Beside the statement. Each wafer passes through one of two oxide chemical-mechanical polishers, A₁ or A₂, and then one of two post-clean units, B₁ or B₂. Write p₁ = P(A₁|B₁), p₂ = P(A₁|B₂) and Δ = p₁ − p₂, which measures how tightly the routing links the steps. Let D be the mean yield of wafers cleaned in B₁ minus that of wafers cleaned in B₂. If yield is additive in the tools,

D = b + aΔ,  (1)

where a is the polisher effect and b the cleaner effect, each taken as tool 1 minus tool 2. The assumption examined here is additivity.

Beside "mean yield". Let Yᵢⱼ be the expected yield of a wafer sent through Aᵢ and Bⱼ. We take the route to be independent of everything else that affects yield, so the wafers that do follow it have mean Yᵢⱼ. All means are population means. Averaging over polishers within each cleaner gives

D = p₁Y₁₁ + (1 − p₁)Y₂₁ − p₂Y₁₂ − (1 − p₂)Y₂₂.

Define the polisher effect at cleaner j as aⱼ = Y₁ⱼ − Y₂ⱼ, and the cleaner effect after polisher i as bᵢ = Yᵢ₁ − Yᵢ₂. Collecting terms,

D = b₂ + p₁a₁ − p₂a₂.  (2)

Beside "additive". The assumption enters at this step, and does two jobs. Setting a₁ = a₂ = a lets one factor out Δ, and setting b₁ = b₂ = b gives "the cleaner effect" a single meaning. Together they turn (2) into (1). They are the same condition, namely that the interaction

c = a₁ − a₂ = b₁ − b₂ = Y₁₁ − Y₁₂ − Y₂₁ + Y₂₂

vanishes.

Beside "true effect". For c ≠ 0 an average has to be chosen. Let w = P(B₁), with 0 < w < 1, so that the share of wafers polished on A₁ is q = wp₁ + (1 − w)p₂. We weight by the line's own loading:

⟨b⟩ = qb₁ + (1 − q)b₂ = b₂ + qc,
⟨a⟩ = wa₁ + (1 − w)a₂.

Thus ⟨b⟩ is the yield gained by cleaning every wafer in B₁ instead of every wafer in B₂, with the polisher assignments unchanged.

Beside the correction. Subtract ⟨b⟩ from (2), and use p₁ − q = (1 − w)Δ and q − p₂ = wΔ:

D − ⟨b⟩ = (p₁ − q)a₁ + (q − p₂)a₂ = [(1 − w)a₁ + wa₂]Δ.  (3)

The weights are those of ⟨a⟩ interchanged: the less loaded cleaner counts more, because its polisher mix lies further from q. The bracket exceeds ⟨a⟩ by (1 − 2w)c, so

D = ⟨b⟩ + ⟨a⟩Δ + C,  with C = (1 − 2w)cΔ.  (4)

Equation (4) is an identity in the four yields, so no higher correction follows C. The correction vanishes for an additive line, for equally loaded cleaners (w = 1/2), or for unlinked routing (Δ = 0). In the last case D = ⟨b⟩ whatever the interaction.

Beside the polisher and its cleaner. Take a model in which polisher i leaves a Poisson number of killer particles per die, with mean λᵢ. Each particle independently survives cleaner j with probability sⱼ. A die works if no particle survives and it escapes all other losses, which are independent and leave a yield Y₀. Summing over the number n of particles,

Yᵢⱼ = Y₀ Σₙ exp(−λᵢ) λᵢⁿ (1 − sⱼ)ⁿ/n! = Y₀ exp(−λᵢsⱼ).

To first order in λᵢsⱼ,

aⱼ ≈ −Y₀(λ₁ − λ₂)sⱼ,
c ≈ −Y₀(λ₁ − λ₂)(s₁ − s₂).

The interaction is of the same order in the particle load as the polisher effect. For λ₁ ≠ λ₂ and Δ ≠ 0, the correction relative to the additive bias is therefore

C/(⟨a⟩Δ) ≈ (1 − 2w)(s₁ − s₂)/[ws₁ + (1 − w)s₂].  (5)

This ratio persists when both particle loads are scaled towards zero. Taking logarithms does not restore additivity either: the interaction of ln Yᵢⱼ is −(λ₁ − λ₂)(s₁ − s₂).

Beside the size. Assume the model parameters Y₀ = 0.95, λ₁ = 0.8, λ₂ = 0.3, s₁ = 0.05 and s₂ = 0.10. Let the routing be w = 0.75, p₁ = 0.9 and p₂ = 0.1, so that Δ = 0.80 and q = 0.70. The better cleaner, B₁, then receives most of its wafers from the dirtier polisher. The model's route yields are

Y₁₁ = 91.27 %,  Y₁₂ = 87.70 %,
Y₂₁ = 93.59 %,  Y₂₂ = 92.19 %.

In percentage points, the interaction is c = 2.19, and the terms of (4) are

cleaner effect ⟨b⟩: 2.92
additive bias ⟨a⟩Δ: -2.29
correction C: -0.87
raw difference D: -0.24

The correction is 38.2 % of the additive bias; the first-order formula (5) gives 40.0 %. Here it decides the sign. Equation (1), used with ⟨a⟩ and ⟨b⟩, predicts that B₁ leads by 0.64 points. In the raw comparison B₁ trails, although it gives the higher yield after either polisher. Estimating the cleaner effect as D − ⟨a⟩Δ gives 2.05 points, which is 30 % too low.

The raw difference D is compared with the additive prediction ⟨b⟩ + ⟨a⟩Δ and the cleaner effect ⟨b⟩ as the routing link Δ is varied, with the four route yields, w = 0.75 and p₁ + p₂ = 1 held fixed. All three agree at Δ = 0, and the gap between D and the additive prediction, which is the correction C, widens in proportion to Δ. Beyond Δ = 0.73 the raw difference is negative, while the additive prediction and ⟨b⟩ stay positive all the way to Δ = 1.

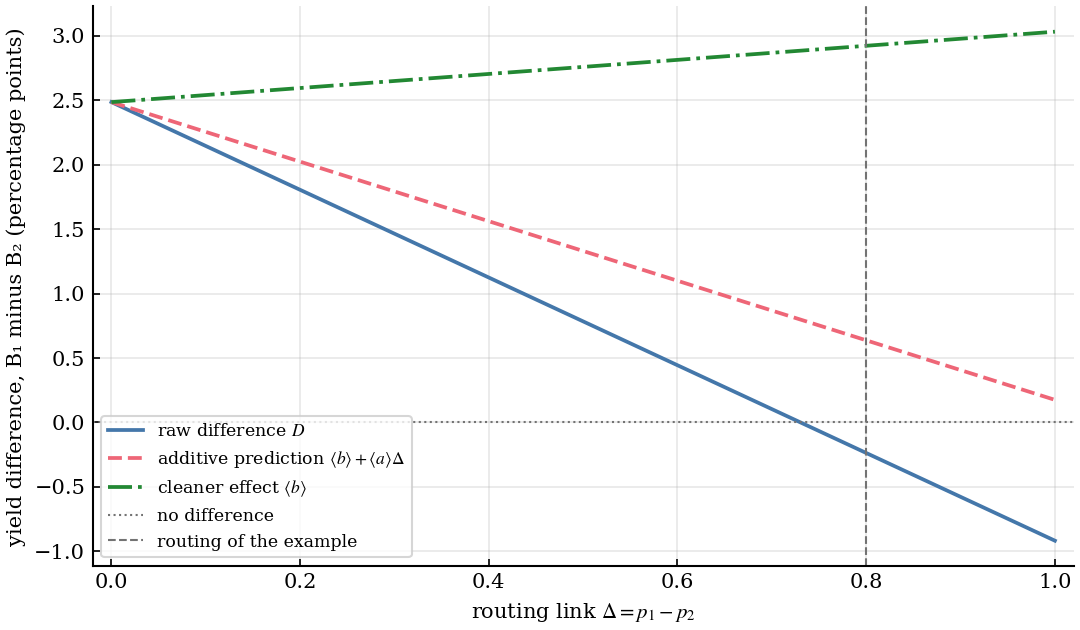

Beside the choice of weights. If the effects are instead averaged with equal weights, (2) rearranges to

D = (b₁ + b₂)/2 + Δ(a₁ + a₂)/2 + c(p₁ + p₂ − 1)/2.

The last term vanishes for the routing above, where p₁ + p₂ = 1. The form of (1) then survives, but its cleaner effect, 2.49 points, belongs to a line that loads both polishers equally. On the model line as it is actually loaded, the gain from B₁ over B₂ is 2.92 points.